# Ising chain in a field: the 2×2 transfer matrix

**Result.** For an infinite chain of spins $s_i=\pm1$ with coupling $J$ and field energy $h$, at temperature $T>0$,

$$m=\frac{\sinh b}{\sqrt{\sinh^2 b+e^{-4K}}},\qquad \chi(0)=\frac{e^{2K}}{k_BT},\qquad K=\frac{J}{k_BT},\quad b=\frac{h}{k_BT}.$$

For $J<0$ and $h=2|J|$, the limit $T\to0$ leaves an entropy $k_B\ln\frac{1+\sqrt5}{2}$ per site and a magnetisation $m=1/\sqrt5$.

## Premises and conventions

Take $N\ge3$ classical spins on a ring, so that $s_{N+1}=s_1$, with energy

$$E=-J\sum_{i=1}^{N}s_is_{i+1}-h\sum_{i=1}^{N}s_i .$$

- Each bond is counted once, and $J>0$ is ferromagnetic.
- $h$ is an energy: the magnetic moment of a site times the flux density along the spin axis.
- $m=\langle s_i\rangle$ is dimensionless, and $\chi=(\partial m/\partial h)_T$ has the unit of an inverse energy.
- $J$ and $h$ are real, finite and independent of temperature. The limit $N\to\infty$ is taken at fixed $T>0$.

## Step 1: the partition function is a trace

On the ring each spin belongs to two bonds, so the field term can be shared equally between them:

$$\sum_i s_i=\sum_i\tfrac12(s_i+s_{i+1}).$$

The Boltzmann factor then becomes a product of one factor per bond,

$$e^{-E/k_BT}=\prod_{i=1}^N W(s_i,s_{i+1}),\qquad W(s,s')=e^{Kss'+b(s+s')/2}.$$

With rows and columns in the order $+1,-1$,

$$W=\begin{pmatrix}e^{K+b}&e^{-K}\\ e^{-K}&e^{K-b}\end{pmatrix}.$$

Summing over $s_2,\dots,s_N$ multiplies the matrices together. The last sum, over $s_1$, takes the trace:

$$Z_N=\operatorname{Tr}W^N=\lambda_+^N+\lambda_-^N .$$

The second equality holds because $W$ is real and symmetric, hence diagonalisable with real eigenvalues $\lambda_\pm$.

## Step 2: the eigenvalues

The trace and determinant of $W$ are

$$\lambda_++\lambda_-=2e^K\cosh b,\qquad \lambda_+\lambda_-=e^{2K}-e^{-2K}.$$

The eigenvalues therefore solve $\lambda^2-2e^K\cosh b\,\lambda+e^{2K}-e^{-2K}=0$. Using $\cosh^2b-1=\sinh^2b$ in the discriminant gives

$$\lambda_\pm=e^K\cosh b\pm D,\qquad D=\sqrt{e^{2K}\sinh^2b+e^{-2K}} .$$

Since $D>0$, $\lambda_+>\lambda_-$. Since the sum of the eigenvalues is positive, $\lambda_+>-\lambda_-$. Together these give $|\lambda_-|<\lambda_+$, so the ratio $r=\lambda_-/\lambda_+$ satisfies $|r|<1$. The free energy per site follows:

$$f=-k_BT\lim_{N\to\infty}\frac{\ln Z_N}{N}=-k_BT\ln\lambda_+ ,$$

because $\ln Z_N=N\ln\lambda_++\ln(1+r^N)$ and $r^N\to0$.

## Step 3: the magnetisation

Differentiating $Z_N$ with respect to $b$ brings down $\sum_i s_i$. All sites of the ring are equivalent, so

$$m_N=\frac1N\frac{\partial\ln Z_N}{\partial b}
=\frac{\lambda_+^{N-1}\,\partial_b\lambda_++\lambda_-^{N-1}\,\partial_b\lambda_-}{\lambda_+^N+\lambda_-^N}.$$

The derivatives of the eigenvalues are

$$\partial_b\lambda_\pm=e^K\sinh b\pm\frac{e^{2K}\sinh b\cosh b}{D}
=\pm\frac{e^K\sinh b}{D}\left(e^K\cosh b\pm D\right)=\pm\frac{e^K\sinh b}{D}\,\lambda_\pm .$$

Inserting them gives the magnetisation of a finite ring,

$$m_N=\frac{e^K\sinh b}{D}\;\frac{1-r^N}{1+r^N}.$$

As $N\to\infty$ the last fraction tends to 1. Dividing numerator and denominator of the first fraction by $e^K$ yields

$$m=\frac{\sinh b}{\sqrt{\sinh^2b+e^{-4K}}} .$$

Two consequences follow directly:

- **No spontaneous magnetisation.** At any fixed $T>0$ the term $e^{-4K}$ is positive, so $m\to0$ as $h\to0$.
- **Ferromagnetic enhancement.** For $J=0$ the square root equals $\cosh b$ and $m=\tanh b$. For $J>0$ it is smaller than $\cosh b$, so $m>\tanh b$ whenever $h>0$.

## Step 4: the zero-field susceptibility

At fixed $T$, $K$ is constant and $\partial/\partial h=(k_BT)^{-1}\partial/\partial b$. The quotient rule gives

$$\chi=\frac1{k_BT}\,\frac{e^{-4K}\cosh b}{(\sinh^2b+e^{-4K})^{3/2}} .$$

At $b=0$ the denominator is $e^{-6K}$, hence

$$\chi(0)=\frac{e^{2K}}{k_BT}.$$

The factor $e^{2K}$ is the ratio to the susceptibility $1/k_BT$ of uncoupled spins.

## Step 5: antiferromagnetic coupling at $h=2|J|$

Let $J<0$ and set $q=|J|/k_BT$, so that $K=-q$ and $b=2q$. With $x=e^{-4q}$ the transfer matrix is

$$W=e^{q}\begin{pmatrix}1&1\\1&x\end{pmatrix},\qquad
\lambda_+=e^q g(x),\qquad g(x)=\frac{1+x+\sqrt{(1-x)^2+4}}2 .$$

**Entropy.** Since $k_BTq=|J|$, the free energy per site is $f=-|J|-k_BT\ln g(x)$. Both $J$ and $h$ stay fixed as $T$ varies, so the entropy per site is $s=-\partial f/\partial T$. With $dx/dT=4qx/T$,

$$\frac{s}{k_B}=\ln g(x)+4qx\,\frac{g'(x)}{g(x)},\qquad
g'(x)=\frac12\left(1-\frac{1-x}{\sqrt{(1-x)^2+4}}\right).$$

As $T\to0$, $q\to\infty$ and both $x$ and $qx=qe^{-4q}$ vanish, while $g'/g$ stays finite. Therefore

$$\lim_{T\to0}s=k_B\ln g(0)=k_B\ln\frac{1+\sqrt5}{2}.$$

**Magnetisation.** Multiplying numerator and denominator of $m$ by $e^{-2q}$, and using $e^{-2q}\sinh2q=(1-x)/2$, gives

$$m=\frac{1-x}{\sqrt{(1-x)^2+4}}\;\longrightarrow\;\frac1{\sqrt5}\qquad(T\to0).$$

**Origin of the entropy.** With the field shared between bonds, the energy of a bond is $|J|\,(ss'-s-s')$:

| Bond | Energy |
|---|---|
| $++$ | $-\lvert J\rvert$ |
| $+-$ or $-+$ | $-\lvert J\rvert$ |
| $--$ | $3\lvert J\rvert$ |

The all-up ring gives every bond its lowest energy, so the ground states are the rings without two adjacent down spins. They are counted by the matrix above at $x=0$. With $\varphi=(1+\sqrt5)/2$, its eigenvalues are $\varphi$ and $-1/\varphi$, and the number of ground states is $\varphi^N+(-1/\varphi)^N$. The logarithm of this number, divided by $N$, tends to $\ln\varphi$, in agreement with the entropy limit.

## Numerical illustration: a ferromagnetic chain magnet

The ferromagnetic chains of CoCl₂·2H₂O above three-dimensional ordering are represented here by independent Ising chains, with the coupling between chains set to zero. The model parameters are an assumed coupling $J/k_B=$ 10 K and an assumed moment of 3 Bohr magnetons per site. The results therefore belong to the model, not to the compound.

Choose a temperature of 25 K and a flux density of 1 T along the spin axis.

1. The reduced coupling is $K=$ 0.400.
2. The reduced field is $b=$ 0.0806.
3. The magnetisation formula of Step 3 gives $m=$ 0.177, which is a mean moment of 0.530 Bohr magnetons per site.
4. Uncoupled spins in the same field have $m=\tanh b=$ 0.0804.
5. The zero-field susceptibility is enhanced by $e^{2K}=$ 2.23. The linear estimate $m\approx\chi(0)h=e^{2K}b$ is 0.179, which exceeds the full result by 1.5 %.

The magnetisation $m$ is plotted against the flux density at 25 K for the chain with $J/k_B=$ 10 K, its linear estimate and uncoupled spins, all with a moment of 3 Bohr magnetons per site. The chain lies above the uncoupled spins throughout the range at nonzero field. The linear estimate follows it closely at small flux density, then rises too steeply and passes $m=1$, while the full result bends towards saturation.

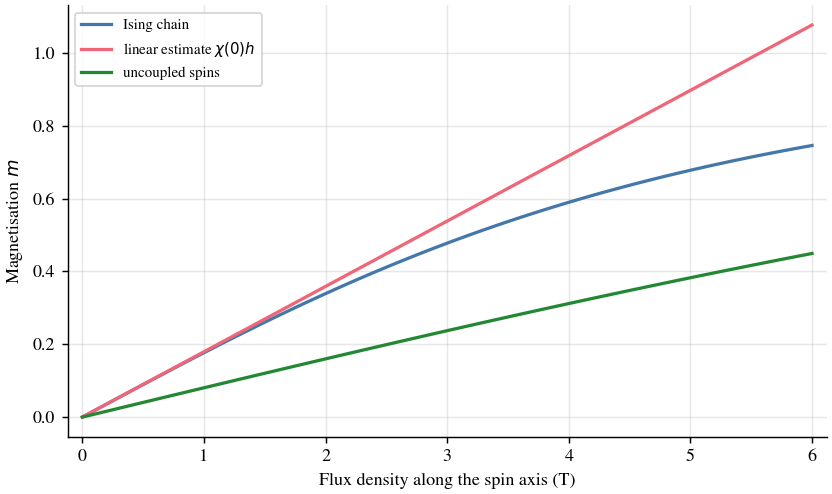

